A molecular-dynamics run stores one frame per femtosecond. In each frame you compute the energy gap between an accurate and a cheap potential for a 64-atom oxide cell, then average. The gap scatters by $\sigma$ from frame to frame, but neighbouring frames are alike. How much does averaging help? The figure answers this for a model series with exponentially decaying correlation and round parameters, not data for a particular oxide.

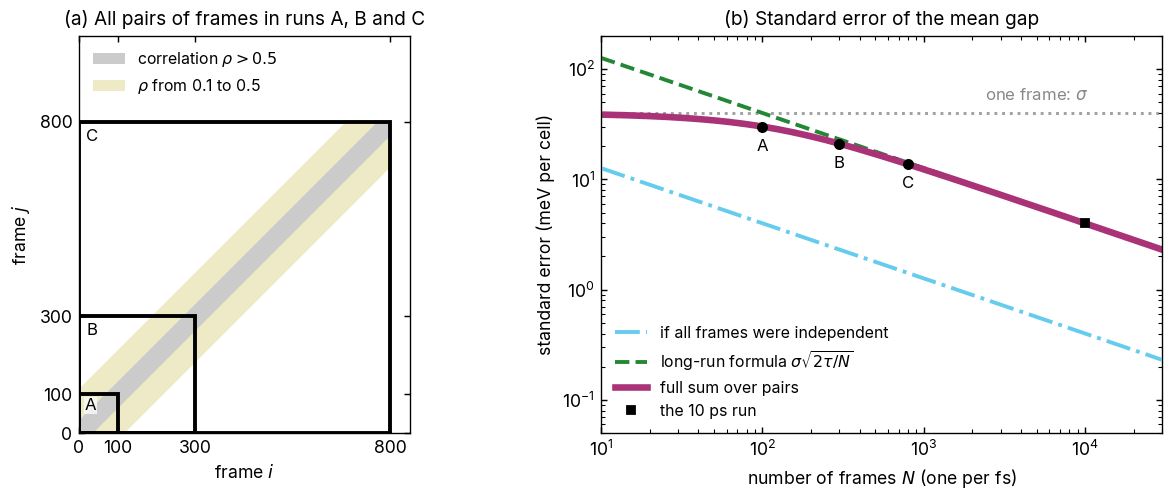

**Start with one square.** Each point in panel (a) is a pair of frames, and its colour shows their correlation $\rho$. The squared error of the mean is $\sigma^2$ times the average of $\rho$ over the run's whole square. In square A, colour reaches even the corners farthest from the diagonal: every frame still resembles every other. Panel (b) puts A's error near 30 meV, against 40 meV for one frame. The average correlation is therefore about $(30/40)^2\approx0.56$, and a hundred frames have bought little.

**Now enlarge the square.** From A to C, the band keeps its width while weakly correlated white corners open up. The band's area grows roughly as $N$, the square's as $N^2$, so the average correlation falls as $1/N$ and the error as $1/\sqrt N$. In panel (b), this is where the magenta curve bends away from the dotted line and settles onto the green one.

**Next, measure the band.** Far from the ends of a long run, the correlations along one row of the square add up to $2\tau$, where $\tau$ is the correlation time in frames. The green line equals $\sigma$ when $N=2\tau$, so read $2\tau$ below its crossing with the dotted line.

**Finally, count independent samples.** The green line lies above the blue one by a factor $\sqrt{2\tau}$. Read that factor from the vertical axis and square it: you should recover the crossing value. That many frames do the work of one independent frame. Divide the 10 ps run's $10^4$ frames by it, then divide $\sigma$ by the square root of the result. You land on the black square.